Dear Ines,

Five ratios of neutron amplitudes suffice to find the displacement ellipsoid of an oxygen atom on a mirror plane, and to find how well the probability inside that ellipsoid is known. I work this out for a model crystalline gate oxide. The data were made for this exercise and rounded as measured data are; they describe the model and no particular material.

THE CRYSTAL AND THE DATA

The model crystal is monoclinic with unique axis b. Its cell has a = c = 5.0 Å, b = 5.2 Å and β = 90°. One oxygen atom of the kind we want lies in each primitive cell, on a mirror plane normal to b. I take Cartesian axes x, y, z along a, b, c.

The complex contribution of all other atoms is taken as known and already subtracted from the Bragg amplitudes. What remains is the amplitude F of the one oxygen site. For each of five rows of reflections you have the ratio

ρ = |F(2H)| / |F(H)|,

where H is the lower reflection and 2H has twice its indices:

ρx, from 400 and 800: 0.713
ρz, from 004 and 008: 0.795
ρ₊, from 303 and 606: 0.666
ρ₋, from 3 0 −3 and 6 0 −6: 0.790
ρy, from 040 and 080: 0.781

The errors of the five values of ln ρ are independent, have zero mean and share the standard error ε = 0.004, rounding included. To first order ε is also the relative error of ρ. The last two rows in the xz plane are not equivalent by the mirror, which reverses k and leaves h and l alone.

The unknowns are the mean-square displacements of the oxygen atom, the directions of its principal axes, and the size of the ellipsoid in which the nucleus is found with probability one half.

FROM A RATIO TO A MEAN-SQUARE DISPLACEMENT

Let u be the displacement from the mean position. I assume a Gaussian distribution of u with zero mean and positive definite covariance U = ⟨u uᵀ⟩. The scattering vector Q includes the factor 2π, so that |Q| = 2π/d for a reflection of spacing d.

The projection Q·u is a Gaussian variable of variance QᵀUQ. The mean of its phase factor is therefore

T(Q) = ⟨exp(iQ·u)⟩ = exp(−½ QᵀUQ).

The nuclear scattering length is taken to be the same at both orders. With one such atom per primitive cell, the position contributes a phase of modulus one. Scattering length and scale thus cancel in ρ, and T(2Q)/T(Q) remains. Write Q = |Q| n for the lower reflection, with n a unit vector, and U(n) = nᵀUn for the mean-square displacement along n. Then

ln ρ = −½ (4Q² − Q²) U(n) = −k U(n), with k = 3Q²/2.

Hence U(n) = −ln ρ / k, with standard error ε/k.

For the axial rows in the plane, Q² = 16 (2π/a)². For the diagonal rows, Q² = (9 + 9)(2π/a)² = 18 (2π/a)². For the row along b, Q² = 16 (2π/b)². I call the three values of k by the names kₐ, k_d and k_y. Your data give

Ux = 0.00893 Å²
Uz = 0.00605 Å²
U₊ = 0.00953 Å²
U₋ = 0.00553 Å²
Uy = 0.00705 Å²

The standard errors are 1.1 × 10⁻⁴ Å² for Ux and Uz, 9.4 × 10⁻⁵ Å² for U₊ and U₋, and 1.1 × 10⁻⁴ Å² for Uy.

FOUR VALUES FOR THREE UNKNOWNS

The mirror maps y to −y and leaves the distribution unchanged. So ⟨xy⟩ = −⟨xy⟩ = 0, and likewise ⟨yz⟩ = 0. The direction y is a principal axis, and its mean-square displacement is Uy.

In the xz plane three components remain: Uxx, Uzz and Uxz. Define

S = Uxx + Uzz, D = Uxx − Uzz, X = 2Uxz.

The unit vectors of the diagonals are (1, 0, ±1)/√2, so the model predicts

Ux = (S + D)/2, Uz = (S − D)/2,
U₊ = (S + X)/2, U₋ = (S − X)/2.

The axial pair gives D = Ux − Uz and one value Sₐ = Ux + Uz. The diagonal pair gives X = U₊ − U₋ and a second value S_d = U₊ + U₋. Within a pair both errors have the same variance, so the covariance of sum and difference is the difference of two equal variances, which is zero. The four combinations are therefore uncorrelated. Weighted least squares leaves D and X as they stand and minimises

(S − Sₐ)² / (2ε²/kₐ²) + (S − S_d)² / (2ε²/k_d²).

Setting the derivative with respect to S to zero gives

S = (kₐ² Sₐ + k_d² S_d) / (kₐ² + k_d²).

The variances follow from the same weights:

var S = 2ε² / (kₐ² + k_d²),
var D = 2ε² / kₐ²,
var X = 2ε² / k_d².

The two sums are Sₐ = 0.01498 Å² and S_d = 0.01506 Å². They differ by 0.42 standard errors of their difference, which is less than one, so the data pass the one consistency check they contain. The combined values are

S = 0.01503 Å², standard error 9.9 × 10⁻⁵ Å²
D = 0.00287 Å², standard error 1.5 × 10⁻⁴ Å²
X = 0.00400 Å², standard error 1.3 × 10⁻⁴ Å²

In components, Uxx = 0.00895 Å², Uzz = 0.00608 Å² and Uxz = 0.00200 Å².

Put back into ln ρ = −kU(n), these values return the ratios 0.7124, 0.7943, 0.6665 and 0.7906 for the four rows in the plane, in the order of your list. Each deviation in ln ρ is smaller than ε. The fifth ratio is reproduced by construction.

PRINCIPAL AXES

Along a direction in the plane at angle φ from a toward c, the mean-square displacement is

U(φ) = ½ (S + D cos 2φ + X sin 2φ).

With R = √(D² + X²), its largest and smallest values are

λ₁ = (S + R)/2, λ₂ = (S − R)/2.

The largest occurs where cos 2φ = D/R and sin 2φ = X/R. Both D and X are positive here, so φ = ½ arctan(X/D). The third eigenvalue is λ₃ = Uy.

For the errors, expand to first order. From R² = D² + X² follows δR = (D δD + X δX)/R, hence

var R = (D² var D + X² var X) / R²,
var λ₁ = var λ₂ = (var S + var R)/4.

Differentiating the angle gives δφ = (D δX − X δD)/(2R²), hence

var φ = (D² var X + X² var D) / (4R⁴).

The results are

λ₁ = 0.00998 Å², standard error 8.5 × 10⁻⁵ Å²
λ₂ = 0.00505 Å², standard error 8.5 × 10⁻⁵ Å²
λ₃ = 0.00705 Å², standard error 1.1 × 10⁻⁴ Å²
φ = 27.2 degrees, standard error 0.84 degrees

All three eigenvalues are positive, as the Gaussian model requires.

The plot below shows U(φ) for the combined values of S, D and X, together with the four mean-square displacements obtained directly from the ratios in the mirror plane. The curve passes close to all four points. Its maximum, at φ = 27.2 degrees, lies between the directions of Ux and U₊, so the long axis of the ellipse is found without a measurement along it.

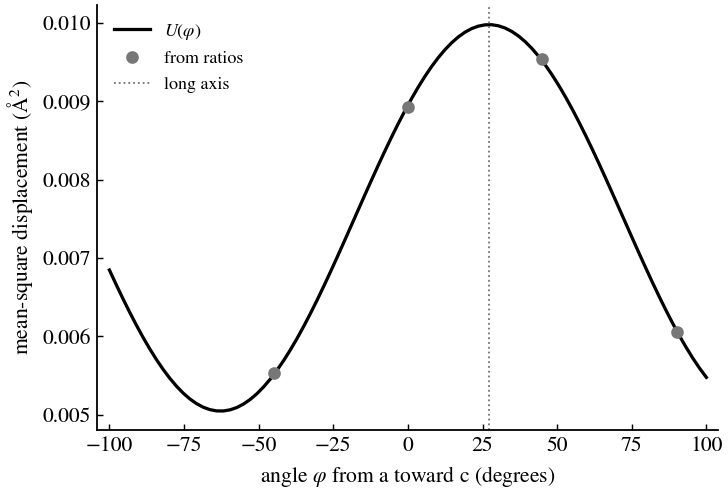

THE PROBABILITY INSIDE AN ELLIPSOID

The surfaces of constant probability density are uᵀU⁻¹u = C². To find what such a surface encloses, put w = U^(−1/2) u. The components of w are independent Gaussian variables of unit variance, and the ellipsoid becomes the sphere |w| = C. In spherical shells of radius s,

P(C) = √(2/π) ∫₀^C s² exp(−s²/2) ds.

Integrate by parts, with s as one factor and s exp(−s²/2) as the other:

∫₀^C s² exp(−s²/2) ds = −C exp(−C²/2) + ∫₀^C exp(−s²/2) ds.

The last integral is √(π/2) erf(C/√2). Therefore

P(C) = erf(C/√2) − √(2/π) C exp(−C²/2).

The shape of the atom's motion has dropped out: P depends on C and on nothing else in U. For three values of C the enclosed probability is

C = 1: 19.9 percent
C = 2: 73.9 percent
C = 3: 97.1 percent

The derivative P′(C) = √(2/π) C² exp(−C²/2) is positive for C > 0, and P rises from 0 to 1. So one value of C encloses one half. Solving P(C) = ½ numerically gives C = 1.538.

In principal coordinates the surface reads Σ uᵢ²/λᵢ = C². The semi-axes are thus C√λᵢ, and the volume is

V = (4π/3) C³ √(λ₁λ₂λ₃) = (4π/3) C³ √(det U).

Here U must be the Cartesian matrix, as it is in this letter. A semi-axis C√λ has the standard error C σ(λ)/(2√λ). For your oxygen atom the ellipsoid of probability one half has the semi-axes

0.154 Å at angle φ in the mirror plane, standard error 6.6 × 10⁻⁴ Å
0.109 Å in the mirror plane, normal to the first, standard error 9.2 × 10⁻⁴ Å
0.129 Å along b, standard error 0.0010 Å

Its volume is 0.00909 Å³.

THE ERROR OF THE VOLUME

The errors of λ₁ and λ₂ are correlated, since both contain S and R. I therefore compute the volume error from S, D and X. Let L = ln det U, with U measured in Å². Because λ₁λ₂ = (S² − R²)/4,

δL = 2(S δS − D δD − X δX)/(S² − R²) + δUy/Uy,

and since the four errors are uncorrelated,

var L = 4(S² var S + D² var D + X² var X)/(S² − R²)² + (ε/(k_y Uy))².

This gives σ(L) = 0.0229. At fixed C, ln V contains L/2, so the relative error of the volume is σ(L)/2, or 1.1 percent.

HOW MUCH PROBABILITY DOES THE DRAWN ELLIPSOID HOLD?

You draw the ellipsoid from the inferred U, while the atom moves with the true covariance U + δU. The drawn surface then encloses slightly more or less than one half.

In the coordinate w = U^(−1/2) u the drawn surface is still the sphere |w| = C. The covariance of w is now 1 + E, with E = U^(−1/2) δU U^(−1/2). To first order the change of the enclosed probability is linear in E. It is also unchanged when E is rotated, because the sphere and the unperturbed distribution are both isotropic. A linear function of a symmetric matrix with this property is a multiple of the trace, so δP = κ tr E.

One special case fixes κ. Take E = 2η times the unit matrix, with η small. All displacements then grow by the factor 1 + η, and the sphere encloses P(C/(1 + η)) = P(C) − η C P′(C). Since tr E = 6η, we have κ = −C P′(C)/6. Finally tr E = tr(U⁻¹δU) = δ(ln det U), so

δP = −(1/6) √(2/π) C³ exp(−C²/2) δL.

Here δL is the true value of L minus the inferred one. Two consequences follow.

First, an error in orientation alone does not change P to first order, because a rotation leaves det U as it was. The error of φ matters for the picture and drops out of the enclosed probability.

Second, the sensitivity is proportional to C³ exp(−C²/2). Its derivative vanishes at C² = 3, so the enclosed probability reacts most strongly to errors in U at C = √3, where P is 60.8 percent.

For the ellipsoid of one half, the factor in front of δL has the magnitude 0.148. With σ(L) from your data, the standard error of the enclosed probability is 0.34 percentage points.

WHERE TO SPEND BEAM TIME

The two terms of var L show which ratios matter. The row along b supplies 50 percent of var L. If you average four independent measurements of ρy, each with the same ε, that term is divided by four, and the standard error of the enclosed probability falls to 0.27 percentage points.

Repetition does not help against an error that is the same in all rows and in every repetition. Suppose every ln ρ is too high by the same amount g. Then Ux and Uz are each too low by g/kₐ, U₊ and U₋ by g/k_d, and Uy by g/k_y. The differences D and X are untouched, while S and L shift by

δS = −2g (kₐ + k_d)/(kₐ² + k_d²),
δL = 2S δS/(S² − R²) − g/(k_y Uy).

Now δL is the inferred value minus the true one, so the drawn ellipsoid is too small and holds less than one half. For g = ε the loss is 0.68 percentage points, more than the standard error from independent errors of the same size. Independent errors partly cancel between the rows; the shared one adds with the same sign in S and in Uy.

Jonas